\section*{Magnetic force theorem, with spin--orbit coupling switched on in L1$_0$ FePt}

\subsection*{Premises}

I want the total-energy change caused by a one-electron perturbation, using the unperturbed Kohn--Sham potential alone. I work in a finite periodic cell with a finite basis of real orbitals times spinors. The state is a one-particle density matrix $D$ with $0\le D\le 1$ and $\mathrm{Tr}\,D=N$, where the integer $N$ is held fixed.

I fix a magnetisation axis $\hat n$ and collect the electron density and the spin density along that axis, both counted in electrons, as $q=(n,s)$, with $s=n_\uparrow-n_\downarrow$. The total energy is
\begin{equation}
E_\lambda[D]=\mathrm{Tr}\,D(h+\lambda W)+G[q_D].
\label{eq:E}
\end{equation}
Here $h$ is the kinetic energy plus a real, spin-independent external potential, and $G$ holds the Hartree and collinear exchange-correlation energies. $W$ is a Hermitian operator that does not depend on $D$, and $\lambda$ runs from 0 to 1. I take $G$ to be twice continuously differentiable. The allowed set of $D$ is compact and convex, so every minimum below is attained.

Let $D_0$ minimise $E_0$, with densities $q_0$, and let $v_0=\delta G/\delta q$ at $q_0$. A dot denotes the sum over both components and the integral over the cell. The frozen Hamiltonian $H_0$ is defined by
\begin{equation}
\mathrm{Tr}\,D H_0=\mathrm{Tr}\,D h+v_0\cdot q_D .
\label{eq:H0}
\end{equation}

\subsection*{Step 1: $D_0$ fills the lowest levels of $H_0$}

For any allowed $D$, the mixture $D_0+t(D-D_0)$ with $0\le t\le1$ is allowed too. Its energy $E_0$ cannot lie below $E_0[D_0]$, so the derivative at $t=0$ is not negative:
\begin{equation}
\mathrm{Tr}\,(D-D_0)H_0\ge 0 .
\end{equation}
Hence $D_0$ minimises $\mathrm{Tr}\,DH_0$. I define the band sum
\begin{equation}
B(\lambda)=\min_D \mathrm{Tr}\,D(H_0+\lambda W),
\end{equation}
which by Ky Fan's principle is the sum of the $N$ lowest eigenvalues of $H_0+\lambda W$. Step 1 says $\mathrm{Tr}\,D_0H_0=B(0)$.

\subsection*{Step 2: separate the double counting}

I subtract from $G$ its tangent at $q_0$ and call the rest
\begin{equation}
R[q]=G[q]-G[q_0]-v_0\cdot(q-q_0).
\label{eq:R}
\end{equation}
Inserting \eqref{eq:H0} and \eqref{eq:R} into \eqref{eq:E} gives
\begin{equation}
E_\lambda[D]=\mathrm{Tr}\,D(H_0+\lambda W)+C+R[q_D],\qquad C=G[q_0]-v_0\cdot q_0 .
\label{eq:split}
\end{equation}
The constant $C$ does not depend on $\lambda$ or $D$. Since $R[q_0]=0$, the starting energy is $E_0[D_0]=B(0)+C$.

\subsection*{Step 3: bound the relaxed energy from both sides}

Let $D_f$ attain the band sum $B(\lambda)$ in the frozen potential, and let $D_s$ minimise $E_\lambda$, which is the self-consistent answer. Their densities are $q_f$ and $q_s$. Because $D_s$ is the minimiser,
\begin{equation}
E_\lambda[D_s]\le E_\lambda[D_f]=B(\lambda)+C+R[q_f].
\end{equation}
Because $B(\lambda)$ is a minimum, \eqref{eq:split} evaluated at $D_s$ gives
\begin{equation}
E_\lambda[D_s]\ge B(\lambda)+C+R[q_s].
\end{equation}
I subtract $E_0[D_0]=B(0)+C$ and write $\Delta E=E_\lambda[D_s]-E_0[D_0]$ and $\Delta B=B(\lambda)-B(0)$:
\begin{equation}
R[q_s]\;\le\;\Delta E-\Delta B\;\le\;R[q_f].
\label{eq:sandwich}
\end{equation}
Taylor's formula with integral remainder, with $\delta q=q-q_0$ and $K=\delta^2G/\delta q\,\delta q$, reads
\begin{equation}
R[q]=\int_0^1(1-t)\,\delta q\cdot K[q_0+t\,\delta q]\cdot\delta q\;dt .
\end{equation}
So $R$ has no term linear in $\delta n$ or $\delta s$. This is the magnetic force theorem:
\begin{equation}
\Delta E=\Delta B+O(\delta q^2).
\end{equation}

\subsection*{Step 4: count orders for spin--orbit coupling}

The energy gained from spin--orbit coupling may itself start at $\lambda^2$, so I need the order of $\delta q$ in $\lambda$. I now also assume that $H_0$ has a gap above level $N$, and that $D_f$ and a minimiser $D_s$ lie on locally unique branches through $D_0$ that are differentiable in the perturbing operator.

With $\mathbf L$ and $\mathbf S$ in units of $\hbar$ and a real radial function $\zeta$, I split $W=\zeta\,\mathbf L\cdot\mathbf S$ into $W_\parallel=\zeta L_{\hat n}S_{\hat n}$ and the remainder $W_\perp$, which flips spins along $\hat n$.

\begin{itemize}
\item Complex conjugation, with spin quantised along $\hat n$, leaves $H_0$, $n$ and $s$ unchanged. It reverses $\mathbf L$ and keeps $S_{\hat n}$, so it sends $W_\parallel$ to $-W_\parallel$.
\item A spin rotation by $\pi$ about $\hat n$ leaves $H_0$, $n$ and $s$ unchanged and sends $W_\perp$ to $-W_\perp$.
\end{itemize}

Each part therefore induces the same $\delta q$ as its negative, and its linear response in $q$ vanishes. Linear responses add, so $\delta q=O(\lambda^2)$ for $W$ as well. The same symmetries give $\mathrm{Tr}\,D_0W=0$. Thus $\Delta B$ starts no earlier than $\lambda^2$, while \eqref{eq:sandwich} makes the error $O(\lambda^4)$.

At $\lambda=0$ a spin rotation carries one axis into another without changing the energy. I can therefore apply the theorem to each axis and subtract:
\begin{equation}
E_x-E_z=B_x-B_z+O(\lambda^4).
\label{eq:mae}
\end{equation}

\subsection*{Numerical illustration: a model cell for FePt}

I take $z$ along the $c$ axis and keep two orbitals per two-atom cell, $a=x^2-y^2$ and $b=xy$, holding three electrons. This reduced electronic structure and its four energies are assumed. Pauli matrices $\tau$ act on $(a,b)$ and $\sigma$ on spin. The angular factors are $\cos2\varphi$ and $\sin2\varphi$, so $L_z=-i\,\partial_\varphi$ becomes $2\tau_y$. $L_x$ and $L_y$ change the azimuthal number by one and vanish within this pair. With coupling $\xi$,
\begin{equation}
W=\xi\,\tau_y\sigma_z .
\end{equation}
The densities enter through $p=n_a-n_b$ and the total spin $s$ along $\hat n$:
\begin{equation}
\mathrm{Tr}\,Dh=-\tfrac12\Delta\,p,\qquad G=\tfrac14Up^2-\tfrac14Js^2 .
\end{equation}
The assumed values are $\Delta=1.5$ eV, $U=0.5$ eV, $J=2$ eV and $\xi=0.06$ eV.

\textbf{Frozen potential.} One hole in four states gives $|p|,|s|\le1$. Since $U<\Delta$, the energy at $\lambda=0$ falls with $p$ and $|s|$, and I choose the minimum $p=s=1$. With $g=\Delta-U$,
\begin{equation}
H_0=-\tfrac12g\,\tau_z-\tfrac12J\,\sigma_{\hat n}.
\end{equation}
$H_0+W$ is traceless, so its three lowest eigenvalues sum to minus the highest one. For $\hat n=z$, $\sigma_z$ is conserved and $\tau_y$ anticommutes with $\tau_z$, so the highest eigenvalue is $\frac12J+\sqrt{g^2/4+\xi^2}$. For $\hat n=x$, $\tau_z\sigma_x$ is conserved. Where it equals $+1$, $H_0=-\frac12(g+J)\tau_z$ anticommutes with $W$, and this sector contains the highest eigenvalue. Hence
\begin{align}
\Delta B_z&=\tfrac12g-\sqrt{\tfrac14g^2+\xi^2},\\
\Delta B_x&=\tfrac12(g+J)-\sqrt{\tfrac14(g+J)^2+\xi^2}.
\end{align}
I obtain $\Delta B_z=$ −3.5871 meV and $\Delta B_x=$ −1.1995 meV, so
\begin{equation}
B_x-B_z=2.3876\ \mathrm{meV\ per\ cell}.
\end{equation}

\textbf{Self-consistent check.} Let $w=\mathrm{Tr}\,D\tau_y\sigma_z$. Since $\tau_y\sigma_z$ anticommutes with $\tau_z$, $p^2+w^2\le1$. For $\hat n=x$ it also anticommutes with $\sigma_x$, so $s^2+w^2\le1$. At given $w=-\sin\theta$ the energy falls with $p$ and $|s|$. Both bounds can be reached together, with $s=1$ for $\hat n=z$ and $s=p$ for $\hat n=x$:
\begin{align}
E_z(\theta)&=-\tfrac12\Delta\cos\theta+\tfrac14U\cos^2\theta-\tfrac14J-\xi\sin\theta,\\
E_x(\theta)&=-\tfrac12\Delta\cos\theta+\tfrac14(U-J)\cos^2\theta-\xi\sin\theta .
\end{align}
Setting the derivatives to zero gives
\begin{equation}
\tfrac12\Delta\tan\theta_z-\tfrac12U\sin\theta_z=\xi,\qquad
\tfrac12\Delta\tan\theta_x+\tfrac12(J-U)\sin\theta_x=\xi .
\end{equation}
Both left sides increase on $0<\theta<\pi/2$ because $\Delta>U$, so each root is unique there. The roots are $\theta_z=0.1190$ and $\theta_x=0.03999$, and the relaxed energies give
\begin{equation}
E_x-E_z=2.3811\ \mathrm{meV\ per\ cell}.
\end{equation}

\textbf{Error bounds.} In this model $R=\frac14U(p-1)^2-\frac14J(s-1)^2$. Applying \eqref{eq:sandwich} to both axes requires $(E_x-E_z)-(B_x-B_z)$ to lie between −0.006582 meV and −0.006494 meV. The direct difference is −0.006538 meV, inside the bounds.

The error of the force theorem falls about twice as steeply as the anisotropy on logarithmic axes when $\xi$ is reduced, in keeping with the orders $\xi^4$ and $\xi^2$. The plot shows $B_x-B_z$ and its excess over the self-consistent $E_x-E_z$ against $\xi$, with $\Delta=1.5$ eV, $U=0.5$ eV and $J=2$ eV held fixed; the vertical line marks $\xi=0.06$ eV.

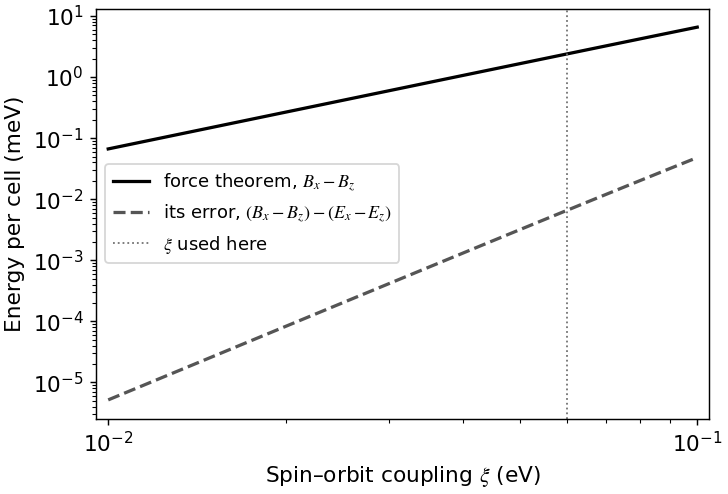

\textbf{Energy density.} For the cell volume I use the compiled FePt lattice constants listed by Sawada (2023) for room temperature, $a=2.7268$ \AA{} and $c=3.7261$ \AA{} (the latter entry marked 0.1 GPa). They give $a^2c=27.71$ \AA$^3$. The force-theorem anisotropy of the model is then 13.8 J/cm$^3$. It is positive, so the model's easy axis is $c$ rather than $x$.